# Half the mean lifetime at the efficiency peak

**Lecturer:** Take an AlGaN quantum well that emits in the ultraviolet. The pump is resonant: its photons create electron–hole pairs inside the well, one pair per absorbed photon. No pair escapes, so every pair recombines in the well. Electron and hole densities are equal, and I call their common value $n$, per unit volume. The total recombination rate per unit volume is

$$R(n)=Bn^2+N(n).$$

Here $Bn^2$ is the radiative part, with $B>0$ independent of $n$. The nonradiative part $N(n)\ge 0$ is a continuous function that I leave unspecified, except that $R$ must rise strictly with $n$. The internal efficiency is the radiative share,

$$\eta(n)=\frac{Bn^2}{R(n)}.$$

My claim concerns a density $n_*>0$ at which $\eta$ has a maximum and $R$ has a well-defined slope. There,

$$\frac{dn}{dR}=\frac12\,\frac{n}{R}.$$

**Student:** You have two lifetimes in that line. Why should they differ at all?

**Lecturer:** They answer different questions. In the steady state the generation rate $G$ equals $R(n)$. If pairs arrive at rate $G$ and stay for a mean time $\tau_m$, the density present is $n=G\tau_m$. Hence the mean lifetime is

$$\tau_m=\frac{n}{R}.$$

Now disturb the steady state by a small $\delta n$ while $G$ stays fixed. The balance $dn/dt=G-R(n)$ gives, to first order,

$$\frac{d\,\delta n}{dt}=-R'(n)\,\delta n .$$

The disturbance decays as $e^{-t/\tau_d}$, with the differential lifetime

$$\tau_d=\frac{1}{R'(n)}=\frac{dn}{dR}.$$

The two agree when $R$ is proportional to $n$. They differ wherever $nR'(n)\ne R(n)$.

**Student:** I would detect light, not density.

**Lecturer:** The radiative rate changes by $\delta(Bn^2)=2Bn\,\delta n$ to first order. It is proportional to $\delta n$, so the light signal decays with the same $\tau_d$.

## First derivation: the logarithmic slope

**Student:** Then prove the factor of two. You know nothing about $N$, so I expect it to survive somewhere in the answer.

**Lecturer:** Take the logarithm of the efficiency:

$$\ln\eta=\ln B+2\ln n-\ln R(n).$$

Differentiate with respect to $\ln n$, which means applying $n\,d/dn$. The constant $\ln B$ drops out:

$$\frac{d\ln\eta}{d\ln n}=2-\frac{nR'(n)}{R(n)}.$$

The last fraction is a ratio of our two lifetimes, because $n/R=\tau_m$ and $R'=1/\tau_d$. Therefore

$$\frac{d\ln\eta}{d\ln n}=2-\frac{\tau_m}{\tau_d}.$$

At a maximum inside the density range the left side is zero. So $\tau_m/\tau_d=2$, which is the claim.

**Student:** That was quick, and $N$ has vanished. I distrust it. A linear loss and a cubic loss have different slopes, so how can the result ignore which one I have?

**Lecturer:** It does not ignore the loss. The peak condition constrains it. Write $R'(n_*)=2R(n_*)/n_*$ in terms of the two parts:

$$2Bn_*+N'(n_*)=2Bn_*+\frac{2N(n_*)}{n_*}.$$

The radiative terms cancel, which leaves

$$N'(n_*)=\frac{2N(n_*)}{n_*}.$$

At the peak the nonradiative rate has the same logarithmic slope as $n^2$. The form of $N$ decides where this happens. Once it happens, both parts of $R$ have local order two, and so does their sum.

**Student:** Suppose the loss is linear, $N=\gamma n$ with $\gamma>0$. Its order is one at every density. Your condition can never be met.

**Lecturer:** Correct, and there is no peak either. The efficiency is $\eta=Bn/(\gamma+Bn)$, which rises at every finite density. The lifetime ratio is

$$\frac{\tau_d}{\tau_m}=\frac{\gamma+Bn}{\gamma+2Bn}>\frac12,$$

and it tends to one half as $n\to\infty$. The rule speaks about a maximum at finite density, and this loss law supplies none.

## Second derivation: comparing two pump levels

**Student:** I would like a proof that never differentiates the efficiency. In a measurement I have two pump levels and finite differences.

**Lecturer:** Then use what a maximum means before any calculus. Write $R_*=R(n_*)$. For every other density $n$ near $n_*$,

$$\frac{Bn^2}{R(n)}\le\frac{Bn_*^2}{R_*}.$$

All quantities are positive. Cancel $B$ and rearrange:

$$R(n)\ge R_*\frac{n^2}{n_*^2}.$$

The recombination curve lies on or above a parabola through the origin, and the two meet at $n_*$. Subtract $R_*$ from both sides and factor the difference of squares:

$$R(n)-R_*\ge\frac{R_*}{n_*^2}\,(n-n_*)(n+n_*).$$

**Student:** Now you will divide by $n-n_*$. Its sign depends on which way I turn the pump.

**Lecturer:** That sign does the work. First turn the pump up, so $n>n_*$. Division preserves the inequality:

$$\frac{R(n)-R_*}{n-n_*}\ge\frac{R_*(n+n_*)}{n_*^2}.$$

Both sides are positive, so taking reciprocals reverses it:

$$\frac{n-n_*}{R(n)-R_*}\le\frac{n_*^2}{R_*(n+n_*)}\qquad(n>n_*).$$

Next turn the pump down, so $n<n_*$. Division by a negative number reverses the first inequality. The difference quotient remains positive because $R$ rises with $n$. Taking reciprocals then gives

$$\frac{n-n_*}{R(n)-R_*}\ge\frac{n_*^2}{R_*(n+n_*)}\qquad(n<n_*).$$

The left side is a finite-step lifetime: the change in density divided by the change in generation rate. An upward step gives a value no larger than the bound. A downward step gives a value no smaller.

**Student:** The bound still contains $n$, and I see no factor of two.

**Lecturer:** Let the step shrink. In both cases $n+n_*\to2n_*$, so the bound tends to

$$\frac{n_*^2}{R_*\,2n_*}=\frac{n_*}{2R_*}=\frac{\tau_m}{2}.$$

The upward steps give $\tau_d\le\tau_m/2$. The downward steps give $\tau_d\ge\tau_m/2$. Since $R$ has one slope at $n_*$, both statements concern the same $\tau_d$. Hence $\tau_d=\tau_m/2$.

**Student:** So the two in the first proof is the exponent of $n^2$, and here it comes from $n+n_*$.

**Lecturer:** Yes. The factor $n+n_*$ comes from factoring the difference of squares, so the quadratic radiative law is the source in both proofs.

## What each route assumes

**Student:** State the premises separately. I want to know which proof breaks first.

**Lecturer:** Both routes share these:

- The radiative rate is $Bn^2$, with the same $B$ at the densities compared.
- Every generated pair recombines in the well, so the steady-state generation rate is $R(n)$.
- $R$ is a single-valued, strictly rising function of $n$.
- The peak lies at a finite, nonzero density.

The first route also assumes that $R$ is differentiable at $n_*$ with a nonzero slope. It uses the maximum through one property, the vanishing slope of $\eta$. The same algebra therefore gives $\tau_d=\tau_m/2$ at a minimum of $\eta$, or at a level inflection.

The second route uses the maximum itself, as an inequality between neighbouring densities. It needs a slope of $R$ in the last step, where the upper and lower bounds are applied to one number. Without that step it still yields a result. If the slopes on the two sides exist but differ,

$$\tau_d^{\text{up}}\le\frac{\tau_m}{2}\le\tau_d^{\text{down}} .$$

**Student:** Can you show me a loss law for which that matters? You advertised an unspecified $N$.

**Lecturer:** Let $N=\gamma n$ up to a threshold density $n_c$. Above it, add a second channel $3\gamma(n-n_c)$. The sum is continuous, with a kink at $n_c$. The efficiency can be written as

$$\eta=\frac{1}{1+N/(Bn^2)},$$

so it peaks where $N/n^2$ is smallest. Below $n_c$ this ratio is $\gamma/n$, which falls as $n$ rises. Above $n_c$ it is $4\gamma/n-3\gamma n_c/n^2$, whose slope at $n_c$ is

$$-\frac{4\gamma}{n_c^2}+\frac{6\gamma}{n_c^2}=\frac{2\gamma}{n_c^2}>0.$$

So $\eta$ has a local maximum at the kink. The lifetimes there are

$$\tau_d^{\text{down}}=\frac1{\gamma+2Bn_c},\qquad \frac{\tau_m}{2}=\frac1{2\gamma+2Bn_c},\qquad \tau_d^{\text{up}}=\frac1{4\gamma+2Bn_c}.$$

Half the mean lifetime lies between the two differential lifetimes and equals neither. The equality thus holds for any loss law that gives $R$ a slope at the peak, and the bracket covers the kink.

## A model well with numbers

**Student:** Give me a smooth case that I can check by hand.

**Lecturer:** Take $N=\gamma n+Cn^3$ in a model well. I assume $\gamma$ = 2 × 10⁷ s$^{-1}$, $B$ = 2 × 10⁻¹¹ cm$^3$ s$^{-1}$ and $C$ = 2 × 10⁻³⁰ cm$^6$ s$^{-1}$. The efficiency peaks where $N/n^2=\gamma/n+Cn$ is smallest. Setting the derivative $-\gamma/n^2+C$ to zero gives

$$n_*=\sqrt{\gamma/C}.$$

This is 3.16 × 10¹⁸ cm$^{-3}$. At that density $Cn_*^2=\gamma$, so

$$\frac1{\tau_m}=\gamma+Bn_*+Cn_*^2=2\gamma+Bn_*,$$

$$\frac1{\tau_d}=\gamma+2Bn_*+3Cn_*^2=4\gamma+2Bn_*.$$

The second rate is twice the first. The table adds a density at half the peak value and one at twice the peak value.

| Density | $\eta$ | $\tau_m$ (ns) | $\tau_d$ (ns) | $\tau_d/\tau_m$ |
|---|---|---|---|---|
| $n_*/2$ | 0.558 | 17.7 | 10.2 | 0.576 |
| $n_*$ | 0.613 | 9.69 | 4.84 | 0.500 |
| $2n_*$ | 0.558 | 4.42 | 1.95 | 0.442 |

**Student:** The first and last rows have the same efficiency. Is that an accident of your parameters?

**Lecturer:** No. The sum $\gamma/n+Cn$ keeps its value when $n$ is replaced by $n_*^2/n$, because the two terms exchange places. Half and twice $n_*$ are such a pair. Efficiency alone cannot separate these two states, but the lifetime ratio can. It is above one half on the low-density side and below one half on the high-density side.

The efficiency $\eta$ and the lifetime ratio $\tau_d/\tau_m$ are plotted against the density $n$, with $\gamma$ = 2 × 10⁷ s$^{-1}$, $B$ = 2 × 10⁻¹¹ cm$^3$ s$^{-1}$ and $C$ = 2 × 10⁻³⁰ cm$^6$ s$^{-1}$ held fixed. The efficiency rises to its peak at $n_*$ and falls beyond it, while the ratio falls throughout and passes one half exactly at $n_*$.

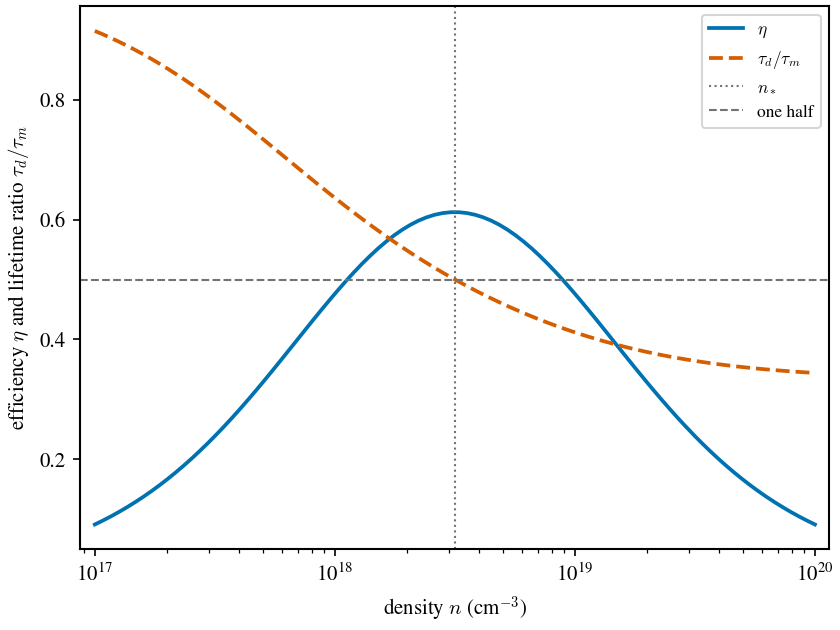

**Student:** Does that sorting work for your unspecified $N$ as well?

**Lecturer:** The ratio gives the local trend of the efficiency wherever $R'$ exists and is positive. Divide the first route's identity by $d\ln R/d\ln n=\tau_m/\tau_d$. Since $G=R$ in the steady state,

$$\frac{d\ln\eta}{d\ln G}=\frac{2\tau_d}{\tau_m}-1.$$

A ratio above one half means that more pumping raises the efficiency. A ratio below one half means that more pumping lowers it.

**Student:** How hard must I pump to sit at the peak?

**Lecturer:** Let the well be 2 nm thick and the photon energy 4.5 eV. The generation rate at the peak is $n_*/\tau_m$ per unit volume. Multiply by the thickness and by the photon energy. The absorbed power per area is 47.1 W cm$^{-2}$ in this model.

**Student:** Your loss was a sum of powers. Let me spoil it: the linear channel runs through traps that fill up.

**Lecturer:** Replace $\gamma n$ by $\gamma n/(1+n/n_t)$, with an assumed saturation density $n_t$ of 5 × 10¹⁸ cm$^{-3}$. Keep the other parameters. Minimising $N/n^2$ numerically puts the peak at 2.94 × 10¹⁸ cm$^{-3}$. There $\tau_m$ is 11.3 ns and $\tau_d$ is 5.64 ns. The peak has moved, and the ratio is again one half.

## Polarisation, bleaching and the missing density

**Student:** A polar well has a polarisation field that pulls electron and hole apart. Suppose added carriers screen it and the overlap grows. Then $B$ is no constant.

**Lecturer:** Then a shared premise is gone, and the rule changes in a calculable way. Let the radiative rate be $B(n)n^2$, and define

$$\beta=\frac{d\ln B}{d\ln n}.$$

The logarithmic derivative gains one term:

$$\frac{d\ln\eta}{d\ln n}=2+\beta-\frac{\tau_m}{\tau_d}.$$

At a smooth peak, with $2+\beta>0$,

$$\frac{\tau_d}{\tau_m}=\frac1{2+\beta}.$$

If screening makes $B$ grow, $\beta$ is positive and the ratio falls below one half. For an assumed constant $\beta$ of 0.2 the ratio at the peak is 0.455. The factor of two requires $\beta=0$ at the peak.

**Student:** My pump is resonant. If the carriers bleach the absorption, $G$ depends on $n$ too.

**Lecturer:** Separate the steady-state slope from the decay you record. The derivations concern $dn/dR$, which is a property of the recombination curve. Bleaching does not enter it. With a generation rate $G(n)$, however, the disturbance obeys

$$\frac{d\,\delta n}{dt}=-\bigl[R'(n)-G'(n)\bigr]\delta n .$$

Bleaching means $G'(n)<0$, so the recorded decay is faster than $1/\tau_d$. To read $\tau_d$ directly from the decay, the absorbed rate must not respond to $\delta n$. The loss $N$ must also follow $n$ without delay, since I wrote it as a function of the instantaneous density.

**Student:** One last objection. I can record $\tau_d$ and the absorbed generation rate, but I have no gauge for $n$. Without $n$ there is no $\tau_m$, and your rule is untestable.

**Lecturer:** The density follows from the data you have. Assume that $N(0)=0$ and that $R$ has a continuous, positive slope at all densities from just above zero up to yours. Then $n=0$ at $G=0$. Because $dn=\tau_d\,dG$ along the steady states,

$$n(G)=\int_0^G\tau_d(G')\,dG'.$$

Divide by $G$:

$$\tau_m(G)=\frac1G\int_0^G\tau_d(G')\,dG'.$$

The mean lifetime is the average of the differential lifetime over all generation rates from zero to the present one. At the peak rate $G_*$ the rule becomes

$$\tau_d(G_*)=\frac1{2G_*}\int_0^{G_*}\tau_d(G')\,dG'.$$

**Student:** So I record $\tau_d$ from weak pumping upward, keep its running average, and look for the rate at which the current value is half that average.

**Lecturer:** Yes, and then compare that rate with the peak of light output divided by absorbed pump rate. With a constant fraction of the emitted light collected, that quotient is proportional to $\eta$. Under the shared premises, with a smooth $R$ and $N(0)=0$, the efficiency peak must satisfy the half-average condition. If the measured peak does not, at least one premise or one condition of the measurement fails.